GRAIN-SIZE LIMIT FOR FILM BREAK-UP BY GROOVING

Statement

A film of mean thickness h is crossed by parallel, equally spaced grain boundaries at spacing L. Each boundary cuts a groove into the free surface, and the surface leaves the groove root on both sides with slope of magnitude m. An initially flat film is split down to the substrate in finite time if and only if

L > L_c, with L_c = 6h/m.

At L = L_c the groove root approaches the substrate as time tends to infinity. An equivalent form uses the final groove depth D, measured from the mean surface, and the break-up number q:

D = mL/6, q = D/h = L/L_c.

The film breaks for q > 1. For q < 1 a thickness h − D remains at the root.

Premises

1. The boundaries are immobile and perpendicular to the substrate. The profile does not vary along them.
2. Slopes are small, and all relations are kept to first order in slope.
3. The surface energy γₛ is isotropic. Atoms move by surface diffusion driven by curvature, without evaporation, flow along the boundaries or a contribution of stress to the driving force. Film volume is therefore conserved.
4. The substrate does not act on the surface before the groove root touches it. Break-up means this first contact.

Force balance at the root reads 2γₛ sin θ = γ_gb, where γ_gb is the boundary energy and θ the surface inclination. To first order this gives m = γ_gb/(2γₛ), hence

L_c = 12hγₛ/γ_gb and q = γ_gb L/(12γₛh).

Proof

Let x run across one grain from its centre, so that the boundaries lie at x = ±L/2, and let z(x,t) be the surface height above the substrate. The chemical potential is −γₛΩ ∂²z/∂x², with Ω the atomic volume. Its gradient drives the surface flux, and conservation of atoms gives

∂z/∂t = −B ∂⁴z/∂x⁴, B = DₛγₛνₛΩ²/(k_B T),

where Dₛ is the surface diffusivity and νₛ the number of mobile atoms per area. At x = ±L/2 the slope is ∓m. The flux vanishes there, so ∂³z/∂x³ = 0.

Step 1: the stationary profile. Without flux at the ends, a stationary surface has constant curvature. The slopes and the mean height h then fix

z∞(x) = h + m(L/12 − x²/L).

Its slope is −2mx/L, which equals −m at x = L/2. The mean of x² over the grain is L²/12, so the mean height is h. At the root, z∞(L/2) = h + mL/12 − mL/4 = h − mL/6.

Step 2: the approach to it. The difference z − z∞ has zero slope and zero third derivative at both ends. It is a sum of the modes cos(2πnx/L) with n = 1, 2, 3, …, and mode n decays as exp(−n⁴t/t₁), where

t₁ = L⁴/(16π⁴B).

The Fourier series of the stationary profile is

z∞ − h = −(mL/π²) Σ (−1)ⁿ cos(2πnx/L)/n².

The flat start z = h therefore leads to

z(x,t) = h − (mL/π²) Σ (−1)ⁿ [1 − exp(−n⁴t/t₁)] cos(2πnx/L)/n².

Step 3: the lowest point. Each bracket is non-negative, and (−1)ⁿ cos(2πnx/L) is at most 1, a value it takes for every n at x = L/2. No point of the surface is therefore lower than the root, whose height is

z_r(t) = h − (mL/π²) Σ [1 − exp(−n⁴t/t₁)]/n².

Each term of the sum grows with time. Since Σ 1/n² = π²/6, z_r falls strictly from h towards h − mL/6 without attaining this limit at finite time. It crosses zero at finite time exactly when mL/6 > h. This proves the statement.

The break-up number q takes the values 4/5, 1 and 6/5 in the plotted stationary profiles, which depend on q alone once heights are divided by h and positions by L. The roots at the grain edges lie above the substrate for q = 4/5 and exactly on it for q = 1. For q = 6/5 the calculated profile passes below the substrate, so the film breaks before it can reach this shape.

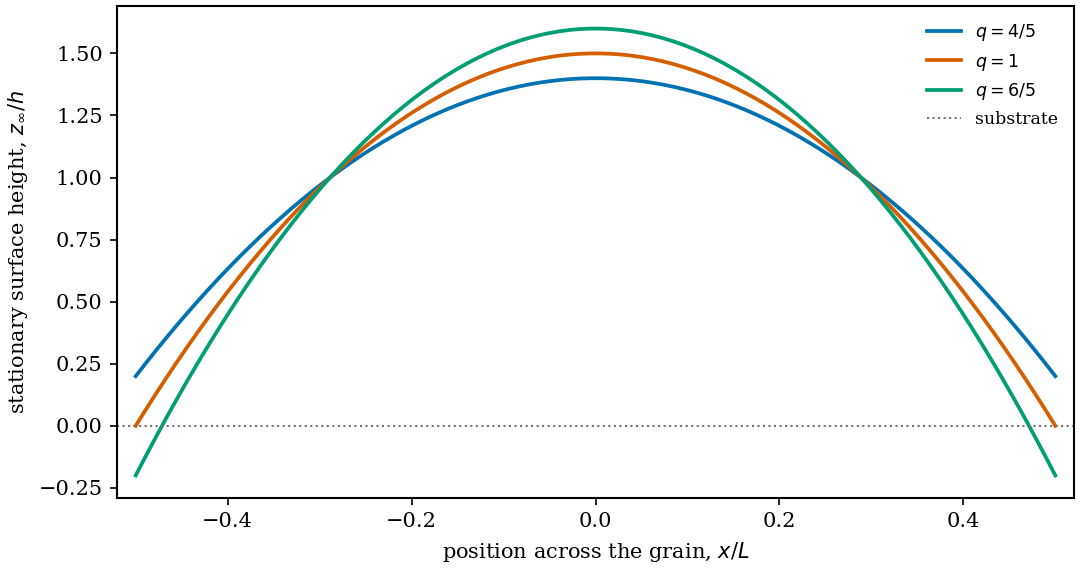

For q > 1 the contact time t_b satisfies

Σ exp(−n⁴t_b/t₁)/n² = (π²/6)(1 − 1/q).

If the term n = 1 alone is kept, t_b = t₁ ln{6/[π²(1 − 1/q)]}.

Question

A platinum electrode film on oxidised silicon is modelled with h = 50 nm and L = 1200 nm. The assumed energies are γₛ = 2 J/m² and γ_gb = 0.8 J/m², and the assumed kinetic coefficient is B = 10⁶ nm⁴/s. Each change below starts from this film and leaves the other parameters as they are, except where a dependence is stated. Does the change bring the film closer to break-up, and by how much?

(a) The mean thickness is reduced to 38 nm.
(b) The grain-boundary spacing is increased to 1600 nm at the same mean thickness.
(c) The boundary energy is lowered to an assumed 0.6 J/m².
(d) The surface energy is lowered to an assumed 1.5 J/m².
(e) The surface diffusivity is raised tenfold.
(f) The film and substrate are heated from 293 K by 100 K, with both energies held fixed.

Prediction by reasoning

(a) Closer. D does not contain h, so the groove keeps its final depth while the film beneath it becomes thinner. The final root height falls by the full amount removed from h.

(b) Closer. A wider grain with the same edge slopes has a taller cap, and conserved volume takes the material for it from the region near the grooves. D grows in proportion to L, here by one third. The limit L_c stays where it was, and the film moves towards it.

(c) Further away. The boundary pulls less strongly on the root. The energy falls by one quarter, so m and D fall by one quarter and L_c rises by one third.

(d) Closer. The surface resists the pull of the boundary less strongly. The energy again falls by one quarter, but it stands in the denominator of m, so m and D rise by one third. The value of q must agree with that in (b), although here L_c has moved and L has not.

(e) No change in the limit. Dₛ enters B and not the stationary profile. The groove approaches the same depth, with t₁ ten times shorter.

(f) Slightly further away. Platinum has the larger thermal expansion, while the substrate sets the lateral expansion of the film. Suppressing part of the film's lateral expansion causes additional thickening, so h grows by a larger fraction than L and q falls. The relative change in q stays below one percent for this heating step.

Calculation

Starting film: m = 0.200, L_c = 1500 nm, D = 40 nm and q = 0.800. The film stays continuous, and 10 nm remain at the root.

(a) L_c = 1140 nm, D = 40 nm and q = 1.05. The film breaks.

(b) L_c = 1500 nm, D = 53.3 nm and q = 1.07. The film breaks.

(c) L_c = 2000 nm, D = 30 nm and q = 0.600. The film stays continuous, and 20 nm remain at the root.

(d) L_c = 1125 nm, D = 53.3 nm and q = 1.07. The film breaks.

(e) L_c, D and q keep their starting values. The time t₁ falls from 1330 s to 133 s.

(f) The grains are taken as cube-oriented, with a ⟨001⟩ axis normal to the film. The response is linear elastic, the oxide follows the lateral expansion of the silicon, and the coefficients are held constant over the heating step. The compiled expansion coefficients are α_f = 8.8 ppm/K for platinum and α_s = 2.6 ppm/K for silicon (Kaye and Laby Online, NPL). The compiled stiffnesses of platinum are C₁₁ = 346.7 GPa and C₁₂ = 250.7 GPa (Blaschke).

The lateral elastic strain caused by heating is e = (α_s − α_f)ΔT. Zero normal stress requires C₁₁e_z + 2C₁₂e = 0, where e_z is the normal elastic strain. The relative thickness change is then

Δh/h = α_fΔT + (2C₁₂/C₁₁)(α_f − α_s)ΔT.

The spacing changes by ΔL/L = α_sΔT. To first order in strain,

Δq/q = ΔL/L − Δh/h = −(α_f − α_s)(1 + 2C₁₂/C₁₁)ΔT.

This equals −0.152 percent, and q falls from 0.8000 to 0.7988. The film stays continuous.

Contact times for (a) and (b)

Both films break, but on different time scales, because t₁ grows as L⁴. The one-term formula gives t_b = 3320 s for (a) and 9570 s for (b). In both cases the root of the sum with twenty terms agrees with it to within one part in a million. The film with wider grains takes longer to break, although its q is larger.

Summary of the response

For small changes the six answers follow from one relation:

Δq/q = Δγ_gb/γ_gb + ΔL/L − Δγₛ/γₛ − Δh/h.

The diffusivity is absent from it. For the finite changes (a) to (d), the ratio form q = γ_gb L/(12γₛh) replaces the sum. It also gives the remedy: a broken case becomes continuous if the mean thickness is raised above its D. For (b) and (d) this is the same thickness, 53.3 nm. The numerical limits belong to the model film with its assumed energies.